# Sampling error of simulated range straggling

## What is random and what is counted

A trajectory simulation launches ions of one species, energy and direction into a target and records the depth at which each comes to rest. Every ion meets a fresh, statistically identical target and has its own independent starting conditions, so that none sees the damage left by another. Ions that leave the target are discarded, and $N\ge 2$ counts those that stop. For given $N$ the depths $x_1,\dots,x_N$ are then independent draws from one distribution, that of the stopped ions.

Angle brackets denote the average over repeated runs with the same $N$. Define

$$R_p=\langle x\rangle,\qquad s^2=\langle (x-R_p)^2\rangle,\qquad \beta=\frac{\langle (x-R_p)^4\rangle}{s^4}.$$

Here $R_p$ is the mean projected range, $s$ the straggling and $\beta$ the kurtosis; the excess kurtosis is $\beta-3$. We assume $s>0$ and a finite fourth moment.

The standard error $\sigma(\cdot)$ of an estimate is its standard deviation over repeated runs. The interatomic potentials and the stopping law are held fixed, so $R_p$, $s$ and $\beta$ belong to the simulated model. The sign $\simeq$ means that the ratio of the two sides tends to 1 as $N\to\infty$.

## Where the fourth moment comes from

**Problem 1.** Suppose that $R_p$ is known, and put $y_i=x_i-R_p$. Find the mean and the variance of

$$A=\frac1N\sum_{i=1}^N y_i^2 .$$

Show that $\beta\ge1$, and evaluate $\beta$ for a Gaussian.

**Solution.** Each term has the mean $s^2$, so $\langle A\rangle=s^2$. The quantity being averaged is itself a square, and its variance therefore contains a fourth power:

$$\operatorname{Var}(y^2)=\langle y^4\rangle-\langle y^2\rangle^2=(\beta-1)s^4 .$$

Variances of independent terms add, and the prefactor $1/N$ enters squared. Hence

$$\operatorname{Var}A=\frac{(\beta-1)s^4}{N}. \tag{1}$$

The 1 in $\beta-1$ is the subtracted square of the mean of $y^2$. A variance cannot be negative, so $\beta\ge1$. Equality requires $y^2=s^2$ for every ion, which together with $\langle y\rangle=0$ means two equally probable depths $R_p\pm s$. From here on we take $\beta>1$.

The Gaussian density $p(y)\propto e^{-y^2/2s^2}$ obeys $y\,p=-s^2\,dp/dy$. An integration by parts gives $\langle y^4\rangle=3s^2\langle y^2\rangle=3s^4$, so that $\beta=3$.

## What it costs to take the range from the same run

**Problem 2.** A run supplies the sample mean $\bar x=\sum_i x_i/N$ in place of $R_p$. Find the mean and the variance of

$$v=\frac1{N-1}\sum_{i=1}^N (x_i-\bar x)^2 .$$

**Solution.** A common shift of all depths leaves $v$ unchanged, so the $x_i$ may be replaced by the $y_i$. Then

$$\sum_i (x_i-\bar x)^2=\sum_i y_i^2-\frac1N\Big(\sum_i y_i\Big)^2=\frac{N-1}{N}\sum_i y_i^2-\frac2N\sum_{i<j}y_iy_j .$$

Division by $N-1$ splits $v$ into the estimate of Problem 1 and a sum over pairs:

$$v=A-B,\qquad B=\frac{2}{N(N-1)}\sum_{i<j}y_iy_j. \tag{2}$$

One rule settles all the averages: a product in which some index occurs just once has zero mean, because that factor is independent of the rest and $\langle y_i\rangle=0$.

- The rule gives $\langle B\rangle=0$, and so $\langle v\rangle=s^2$. The divisor $N-1$ makes $v$ unbiased.
- In $\langle y_k^2\,y_iy_j\rangle$ with $i<j$, at least one of $i$ and $j$ differs from $k$. Thus $\langle AB\rangle=0$, and $A$ and $B$ are uncorrelated.
- In $\langle B^2\rangle$ the products of two different pairs drop out. Each of the $N(N-1)/2$ products of a pair with itself contributes $s^4$, so $\langle B^2\rangle=2s^4/[N(N-1)]$.

Adding the variances of $A$ and $B$ gives, for every $N\ge2$,

$$\operatorname{Var}v=s^4\left[\frac{\beta-1}{N}+\frac{2}{N(N-1)}\right]. \tag{3}$$

The second term is the price of not knowing $R_p$. Its ratio to the first is $2/[(\beta-1)(N-1)]$, which tends to zero. The third moment is absent from (3), although no symmetry of the profile was assumed.

## Where the factor 4 comes from

**Problem 3.** The estimated straggling is $\hat s=\sqrt v$. Find the limiting distribution of $\sqrt N\,(\hat s/s-1)$.

**Solution.** Let $u=v/s^2-1$ be the relative error of the variance. By (2),

$$\sqrt N\,u=\sqrt N\left(\frac{A}{s^2}-1\right)-\frac{\sqrt N\,B}{s^2}.$$

The first term is a normalised sum of independent, identically distributed variables of finite variance. By the central limit theorem and (1), it tends in distribution to a Gaussian variable $Z$ of mean zero and variance $\beta-1$. The second term has the mean square $2/(N-1)$, so by Chebyshev's inequality it tends to zero in probability.

Slutsky's theorem states that a term or factor which tends in probability to a constant may be replaced by that constant in a limit in distribution. Therefore $\sqrt N\,u\to Z$.

The square root is handled by an identity, valid for all $u\ge-1$:

$$\frac{\hat s}{s}-1=\sqrt{1+u}-1=\frac{u}{1+\sqrt{1+u}}. \tag{4}$$

By (3), $u$ tends to zero in probability, so the denominator tends to 2. A second use of Slutsky's theorem gives

$$\sqrt N\left(\frac{\hat s}{s}-1\right)\to\frac Z2,\qquad \operatorname{Var}\frac Z2=\frac{\beta-1}{4}. \tag{5}$$

The relative error of the straggling is, in the limit, half that of the variance. The 4 is the square of this factor 2. The limit is Gaussian whatever the shape of the depth profile, within the premises stated.

## From the limiting distribution to the standard error

**Problem 4.** Convergence in distribution does not by itself imply convergence of moments. Show that (5) does give the standard error of $\hat s$, and find the bias of $\hat s$.

**Solution.** We use a theorem on uniform integrability. Let non-negative variables $W_N$ with finite means tend in distribution to a variable $W$ with finite mean. Then $\langle W_N\rangle\to\langle W\rangle$ if and only if the $W_N$ are uniformly integrable. This means that the contribution to $\langle W_N\rangle$ from values above a threshold tends to zero, uniformly in $N$, as the threshold grows.

Take first $W_N=Nu^2$, which tends in distribution to $Z^2$. By (3) its mean is $\beta-1+2/(N-1)$, and this tends to $\langle Z^2\rangle$. Hence the $Nu^2$ are uniformly integrable.

The denominator in (4) is at least 1, so $N(\hat s/s-1)^2\le Nu^2$. The smaller variables are then uniformly integrable too, and their means converge to $\langle Z^2\rangle/4$:

$$\langle(\hat s-s)^2\rangle\simeq s^2\,\frac{\beta-1}{4N}.$$

The bias follows without a further expansion. Since $\langle\hat s^2\rangle=\langle v\rangle=s^2$, multiplying out the square gives $\langle(\hat s-s)^2\rangle=2s\,(s-\langle\hat s\rangle)$. Therefore

$$\langle\hat s\rangle-s\simeq-s\,\frac{\beta-1}{8N}. \tag{6}$$

The root of the unbiased variance is too small on average. The variance of $\hat s$ is its mean square error minus the square of its bias. The first is of order $1/N$ and the second of order $1/N^2$, which leaves

$$\boxed{\;\sigma(\hat s)\simeq s\,\sqrt{\frac{\beta-1}{4N}}\;} \tag{7}$$

This holds for independent, identically distributed depths with $s>0$ and $1<\beta<\infty$. By (6) and (7), the magnitude of the bias, measured in standard errors, is asymptotically half the relative standard error $\sigma(\hat s)/s$.

## How large "large $N$" is for a Gaussian

**Problem 5.** For Gaussian depths on an unbounded axis, find $\sigma(\hat s)$ at finite $N$ and the first correction to (7).

**Solution.** For independent Gaussian depths, Cochran's theorem states that $q=nv/s^2$ has the chi-squared distribution with $n=N-1$ degrees of freedom. Its density is

$$\frac{q^{n/2-1}e^{-q/2}}{2^{n/2}\,\Gamma(n/2)},\qquad q>0 .$$

Multiplication by $\sqrt q$ raises the power of $q$ by one half, and the gamma integral gives $\langle\sqrt q\rangle=\sqrt2\,\Gamma\big((n+1)/2\big)/\Gamma(n/2)$. With $\hat s=s\sqrt{q/n}$ and $\langle\hat s^2\rangle=s^2$,

$$\frac{\langle\hat s\rangle}{s}=c_N=\sqrt{\frac{2}{N-1}}\;\frac{\Gamma(N/2)}{\Gamma\big((N-1)/2\big)},\qquad \sigma(\hat s)=s\sqrt{1-c_N^2}. \tag{8}$$

Stirling's series gives $\ln c_N=-1/(4n)+O(n^{-3})$, in agreement with (6) at $\beta=3$. It follows that

$$1-c_N^2=\frac1{2n}-\frac1{8n^2}+O(n^{-3})=\frac1{2N}\left[1+\frac{3}{4N}+O(N^{-2})\right],$$

and the square root is

$$\sigma(\hat s)=\frac{s}{\sqrt{2N}}\left[1+\frac{3}{8N}+O(N^{-2})\right]. \tag{9}$$

The leading term is (7) with $\beta=3$, obtained here by a separate route. The table compares the two expressions for the relative standard error.

| $N$ | $\sigma(\hat s)/s$ from (8) | $\sigma(\hat s)/s$ from (7) | Excess of (8) over (7), % |
|---|---|---|---|
| 10 | 0.2322 | 0.2236 | 3.86 |
| 100 | 0.07098 | 0.07071 | 0.376 |
| 1000 | 0.02237 | 0.02236 | 0.0375 |

In each row the large-$N$ formula lies below the finite-$N$ value. The excess is less than 1% in the second and third rows.

## What a small deep tail does

**Problem 6.** In a model profile on an unbounded axis, a fraction $1-f$ of the ions forms a Gaussian of width $w$. The remaining fraction $f$ forms a Gaussian of the same width, lying deeper by $d$. Find $\beta$, and evaluate its effect on (7) for the assumed values $f=$ 0.01 and $d/w=$ 5. Does $\beta=3$ imply a Gaussian profile?

**Solution.** Write the deviation from the mean as $y=wg+d\,(b-f)$. Here $g$ is a standard Gaussian variable, and the independent variable $b$ equals 1 with probability $f$ and 0 otherwise. With $h=f(1-f)$, the second, third and fourth moments of $b-f$ are $h$, $h(1-2f)$ and $h(1-3h)$. Odd powers of $g$ average to zero, so

$$s^2=w^2+hd^2,\qquad \langle y^4\rangle=3w^4+6hw^2d^2+h(1-3h)d^4 .$$

Subtracting $3s^4$ from the fourth moment leaves $h(1-6h)d^4$. Thus

$$\beta=3+\frac{h(1-6h)\,d^4}{(w^2+hd^2)^2}. \tag{10}$$

The assumed values give $\beta=$ 6.74. By (7), the standard error exceeds that for a Gaussian of the same $s$ by the factor $\sqrt{(\beta-1)/2}=$ 1.69. The same relative precision takes 2.87 times as many stopped ions.

For $h=1/6$, equation (10) gives $\beta=3$ at any $d$, while the third moment $h(1-2f)d^3$ is nonzero for $d\ne0$. A skewed profile can therefore have $\beta=3$. It shares the leading term $s/\sqrt{2N}$ with the Gaussian, since (7) depends on the shape through $\beta$ alone. The correction in (9) was derived under the stronger premise of Gaussian depths.

Which tail fraction raises the relative standard error of the straggling most? The plot shows the factor $\sqrt{(\beta-1)/2}$ from (10) against $f$ at fixed $d/w=3$, 5 and 7: it peaks when only a few percent of the ions lie in the tail, and a deeper tail gives a higher peak at a smaller $f$. All three curves cross the Gaussian value 1 at $h=1/6$, that is at $f=$ 0.211, and lie below it from there to $f=1/2$.

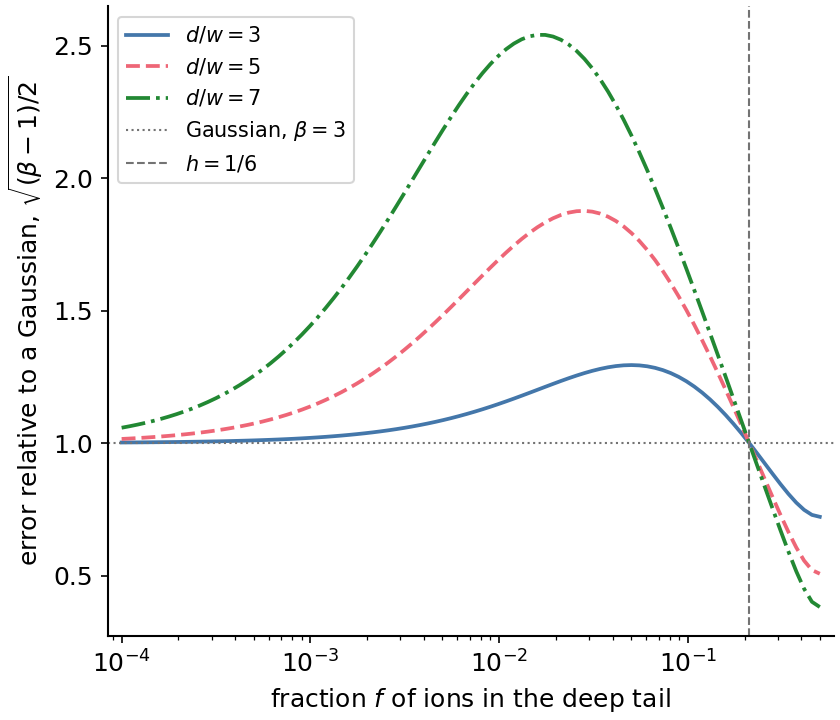

## An error bar from a single run

**Problem 7.** Equation (7) contains the unknown $s$ and $\beta$. Show that both may be taken from the run itself, construct a confidence interval, and find the number of ions needed for a relative standard error $\varepsilon$.

**Solution.** Define the sample moments $m_k=\sum_i(x_i-\bar x)^k/N$ and the sample kurtosis $\hat\beta=m_4/m_2^2$. With $D=\bar x-R_p=\sum_i y_i/N$, the binomial theorem gives

$$m_2=A-D^2,\qquad m_4=\frac1N\sum_i y_i^4-\frac{4D}{N}\sum_i y_i^3+6D^2A-3D^4 .$$

The fourth moment is finite, so the law of large numbers applies to each sum, and $D$ tends to zero. Hence $m_2\to s^2$, $m_4\to\beta s^4$ and $\hat\beta\to\beta$ in probability. Put

$$\hat\sigma=\hat s\,\sqrt{\frac{\hat\beta-1}{4N}} .$$

By (5) and Slutsky's theorem, $(\hat s-s)/\hat\sigma$ tends to a standard Gaussian variable. The interval $\hat s\pm z\hat\sigma$ therefore contains $s$ with a probability that tends to

$$P=\operatorname{erf}\!\big(z/\sqrt2\big). \tag{11}$$

Setting $\sigma(\hat s)/s=\varepsilon$ in (7) gives the required number of stopped ions:

$$N\simeq\frac{\beta-1}{4\varepsilon^2}. \tag{12}$$

This number does not depend on $s$. Halving the error takes four times as many ions.

## Arsenic in amorphous silicon

**Problem 8.** Model a near-Gaussian profile of As stopped in amorphous Si by the assumed values $R_p=$ 40 nm, $s=$ 12 nm and $\beta=3$. All results below belong to this model. A run contains $N=$ 10000 stopped ions. Use the large-$N$ formulas.

(a) Find the standard error and the bias of $\hat s$, and the half-width of the interval with $P=$ 0.95.

(b) Compare with the standard error of the mean range.

(c) Find the numbers of ions needed for $\varepsilon=$ 0.01 and $\varepsilon=$ 0.001.

(d) Two variants of the stopping law are assumed to give profiles with $\beta=3$ whose stragglings differ by $\delta=$ 0.2 nm and have the root mean square $s$. How many ions in each of two independent runs make $\delta$ equal to three standard errors of the estimated difference?

(e) Find the range of the standard error in (a) if $\beta$ departs from 3 by up to an assumed 0.3 either way.

**Solution.** (a) With $\beta=3$, equation (7) becomes

$$\sigma(\hat s)\simeq\frac{s}{\sqrt{2N}} .$$

This is 0.0849 nm, or 0.707% of the straggling. The bias (6) is $-s/(4N)=$ −3.00 × 10⁻⁴ nm, and its magnitude is 0.354% of the standard error. If the profile is taken to be Gaussian, the relative correction in (9) is $3/(8N)=$ 3.75 × 10⁻⁵. Equation (11) gives $z=$ 1.96, so the half-width evaluated with the model's $s$ and $\beta$ is 0.166 nm.

(b) Independence gives $\sigma(\bar x)=s/\sqrt N=$ 0.120 nm, which is 0.300% of $R_p$. In absolute terms the standard error of the straggling is smaller than that of the range by the factor $1/\sqrt2$. In relative terms it is larger for this model, by the factor $R_p/(\sqrt2\,s)=$ 2.36.

(c) Equation (12) reduces to $N\simeq1/(2\varepsilon^2)$. The two targets require 5000 and 5.00 × 10⁵ stopped ions.

(d) The variances of independent runs add. With stragglings $s_1$ and $s_2$ and $s_1^2+s_2^2=2s^2$,

$$\sigma(\hat s_1-\hat s_2)\simeq\sqrt{\frac{(\beta-1)(s_1^2+s_2^2)}{4N}}=\frac{s}{\sqrt N}.$$

At the given $N$ this is 0.120 nm, so $\delta$ amounts to 1.67 standard errors, fewer than three. The condition $\delta=3s/\sqrt N$ gives $N=9s^2/\delta^2=$ 32400 stopped ions in each run.

(e) The standard error scales as $\sqrt{\beta-1}$. It runs from 0.0782 nm at $\beta=$ 2.7 to 0.0910 nm at $\beta=$ 3.3. At $\beta=3$, a run of 10000 stopped As ions determines the model's straggling of 12 nm with a standard error of 0.0849 nm.